\section*{The difference of the heat capacities $C_P$ and $C_V$}

\textbf{Conventions.} The system is a single phase in equilibrium with a fixed amount of substance, and it exchanges work through its pressure $P$ and volume $V$ alone. The temperature satisfies $T>0$, and $V(T,P)$ and the entropy $S$ are smooth functions. The heat capacities are extensive, and the coefficients refer to volume:
\begin{equation}
C_V=T\left(\frac{\partial S}{\partial T}\right)_V,\quad
C_P=T\left(\frac{\partial S}{\partial T}\right)_P,\quad
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\quad
\kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T .
\label{def}
\end{equation}
The phase is mechanically stable, with $0<\kappa_T<\infty$. At fixed $T$ the volume then falls strictly with pressure, so that $(T,V)$ and $(T,P)$ both serve as independent variables.

\subsection*{Problem 1 (3 marks)}
Express $C_P-C_V$ through the volume dependence of the entropy.

\textbf{Solution.} Write the entropy as $S(T,V)$ and insert $V=V(T,P)$. The chain rule at constant $P$ gives
\begin{equation}
\left(\frac{\partial S}{\partial T}\right)_P=\left(\frac{\partial S}{\partial T}\right)_V+\left(\frac{\partial S}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_P .
\end{equation}
Multiplication by $T$ and the definitions (\ref{def}) yield
\begin{equation}
C_P-C_V=T\left(\frac{\partial S}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_P .
\label{chain}
\end{equation}

\subsection*{Problem 2 (3 marks)}
Replace the entropy derivative in (\ref{chain}) by a derivative of the pressure.

\textbf{Solution.} The Helmholtz energy $F=U-TS$, with $U$ the internal energy, has the differential $dF=-S\,dT-P\,dV$. Hence $S=-(\partial F/\partial T)_V$ and $P=-(\partial F/\partial V)_T$. The mixed second derivatives of $F$ are equal, so
\begin{equation}
\left(\frac{\partial S}{\partial V}\right)_T=\left(\frac{\partial P}{\partial T}\right)_V .
\label{maxwell}
\end{equation}
Equation (\ref{chain}) becomes
\begin{equation}
C_P-C_V=T\left(\frac{\partial P}{\partial T}\right)_V\left(\frac{\partial V}{\partial T}\right)_P .
\label{mid}
\end{equation}

\subsection*{Problem 3 (4 marks)}
Express the difference through $\alpha$ and $\kappa_T$. Find its sign and the condition under which it vanishes.

\textbf{Solution.} From (\ref{def}), $dV=\alpha V\,dT-\kappa_T V\,dP$. Setting $dV=0$ gives
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_V=\frac{\alpha}{\kappa_T}.
\label{press}
\end{equation}
With $(\partial V/\partial T)_P=\alpha V$, equation (\ref{mid}) turns into
\begin{equation}
C_P-C_V=\frac{T\,V\alpha^2}{\kappa_T}.
\label{main}
\end{equation}
Since $T$, $V$ and $\kappa_T$ are positive and $\alpha$ enters as a square, $C_P\ge C_V$ for either sign of $\alpha$. Equality holds if and only if $\alpha=0$.

\subsection*{Problem 4 (6 marks)}
Evaluate (\ref{main}) for (a) $n$ moles of an ideal gas and (b) a model crystal with
\begin{equation}
F=\frac{B(V-V_0)^2}{2V_0}-aB(T-T_0)(V-V_0)-cT\left[\ln\frac{T}{T_0}-1\right],
\label{model}
\end{equation}
where $B$, $V_0$, $T_0$ and $c$ are positive constants and $a$ is a real constant. Confirm (b) directly from the entropy.

\textbf{Solution.} (a) From $V=nRT/P$ follow $\alpha=1/T$ and $\kappa_T=1/P$. Therefore
\begin{equation}
C_P-C_V=\frac{PV}{T}=nR .
\end{equation}

(b) Differentiation of (\ref{model}) gives
\begin{equation}
S=aB(V-V_0)+c\ln\frac{T}{T_0},\qquad
P=-\frac{B(V-V_0)}{V_0}+aB(T-T_0).
\end{equation}
The second relation, solved for the volume, reads $V=V_0[1+a(T-T_0)-P/B]$. Thus $\alpha=aV_0/V$ and $\kappa_T=V_0/(BV)$, and (\ref{main}) gives
\begin{equation}
C_P-C_V=T\,V_0\,a^2B .
\end{equation}
For the direct check, $C_V=c$ at constant $V$. At constant $P$ the volume changes at the rate $aV_0$, so $C_P=c+T(aB)(aV_0)$. The difference is the same.

\subsection*{Problem 5 (5 marks)}
The adiabatic compressibility is $\kappa_S=-V^{-1}(\partial V/\partial P)_S$. Show that $\kappa_S/\kappa_T=C_V/C_P$ when $C_V>0$.

\textbf{Solution.} The Gibbs energy $G=F+PV$ has $dG=-S\,dT+V\,dP$, hence $(\partial S/\partial P)_T=-(\partial V/\partial T)_P=-\alpha V$. Setting
\begin{equation}
dS=\frac{C_P}{T}\,dT-\alpha V\,dP=0
\end{equation}
gives $(\partial T/\partial P)_S=TV\alpha/C_P$. Inserting this into $dV=\alpha V\,dT-\kappa_TV\,dP$ and dividing by $-V\,dP$ yields
\begin{equation}
\kappa_S=\kappa_T-\frac{TV\alpha^2}{C_P}
=\kappa_T\left(1-\frac{C_P-C_V}{C_P}\right)=\kappa_T\frac{C_V}{C_P},
\label{kappas}
\end{equation}
where the second step uses (\ref{main}).

\subsection*{Problem 6 (10 marks)}
Find $C_P-C_V$ per volume for copper at 300 K. Compiled values are the elastic constants $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa at room temperature (Blaschke), and the linear expansion coefficient $\alpha_L=$ 16.5 ppm/K at 293 K (Kaye and Laby Online). Take them over unchanged to 300 K and treat the crystal as free of stress before the small test pressure is applied. Work out the result for isothermal and for adiabatic elastic constants.

\textbf{Solution.} \emph{Coefficients.} A cubic crystal expands equally along its three axes, so $V\propto L^3$ and $\alpha=3\alpha_L$. A small pressure $p$ produces the same strain $e$ along each axis, with $-p=(C_{11}+2C_{12})e$. The relative volume change is $3e$, so the bulk modulus is
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3}=137\ \mathrm{GPa}.
\end{equation}
It equals $1/\kappa_T$ for isothermal constants and $1/\kappa_S$ for adiabatic ones.

\emph{Isothermal constants.} With $d=(C_P-C_V)/V$, equation (\ref{main}) gives
\begin{equation}
d=T\alpha^2K=3T\alpha_L^2(C_{11}+2C_{12})=0.101\ \mathrm{J\,cm^{-3}\,K^{-1}} .
\label{cu}
\end{equation}

\emph{Adiabatic constants.} Let $A=T\alpha^2K$ and $c_V=C_V/V$. By (\ref{kappas}), $1/\kappa_T=K\,c_V/(c_V+d)$, so $d=A\,c_V/(c_V+d)$. The positive root of this quadratic equation is
\begin{equation}
d=\frac{c_V}{2}\left(\sqrt{1+\frac{4A}{c_V}}-1\right).
\label{adi}
\end{equation}
For $c_V$ take the Debye model with the compiled Debye temperature $\Theta=$ 343 K (Wikipedia):
\begin{equation}
C_{V,m}=9R\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)}=23.4\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\end{equation}
An assumed molar volume $V_m=$ 7 cm$^3$/mol converts this to $c_V=C_{V,m}/V_m=$ 3.34 J\,cm$^{-3}$\,K$^{-1}$. Equation (\ref{adi}) then gives $d=$ 0.0978 J\,cm$^{-3}$\,K$^{-1}$, which lies 2.8\,\% below (\ref{cu}). This second value rests on the Debye model and the assumed molar volume.

How much does it matter whether the elastic constants are isothermal or adiabatic when the crystal expands more strongly? The plot shows $d$ from (\ref{cu}) and (\ref{adi}) against $\alpha_L$, with $T=$ 300 K, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $c_V=$ 3.34 J\,cm$^{-3}$\,K$^{-1}$ held fixed. The two curves lie close together at the value of $\alpha_L$ for copper and separate as $\alpha_L$ grows, with the adiabatic reading giving the smaller difference.

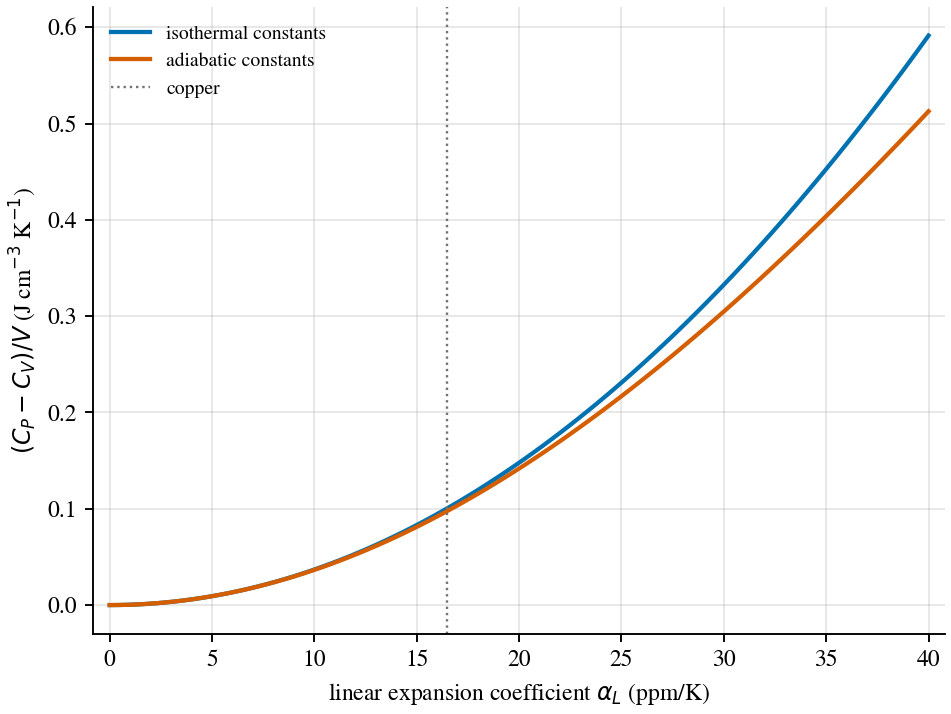

\emph{Molar form.} With the same assumed $V_m$, the isothermal result (\ref{cu}) corresponds to $V_md=$ 0.704 J\,mol$^{-1}$\,K$^{-1}$, or 3.0\,\% of the Debye value of $C_{V,m}$.

\subsection*{Problem 7 (6 marks)}
A cubic model crystal stands in for copper at 1300 K. Its assumed parameters at this temperature are $\alpha_L=$ 24 ppm/K, $1/\kappa_T=$ 100 GPa, $V_m=$ 7.5 cm$^3$/mol and $C_{V,m}=3R$. Find $C_P-C_V$ and trace its change from the isothermal result at 300 K.

\textbf{Solution.} Equation (\ref{main}) with $\alpha=3\alpha_L$ gives
\begin{equation}
d=\frac{9T\alpha_L^2}{\kappa_T}=0.674\ \mathrm{J\,cm^{-3}\,K^{-1}} .
\end{equation}
Multiplication by $V_m$ gives
\begin{equation}
C_{P,m}-C_{V,m}=5.05\ \mathrm{J\,mol^{-1}\,K^{-1}},
\end{equation}
which is 20.3\,\% of $3R$.

Relative to (\ref{cu}), the difference per volume is larger by a factor of 6.70. Since $d=T\alpha^2/\kappa_T$, this factor is a product of three parts:
\begin{center}
\begin{tabular}{ll}
Quantity & Factor \\
\hline
$T$ & 4.33 \\
$\alpha^2$ & 2.12 \\
$1/\kappa_T$ & 0.730
\end{tabular}
\end{center}
The higher temperature contributes the largest factor, the greater expansion coefficient raises the difference further, and the smaller bulk modulus lowers it. The values at 1300 K and the factors derived from them belong to the model crystal with its assumed parameters.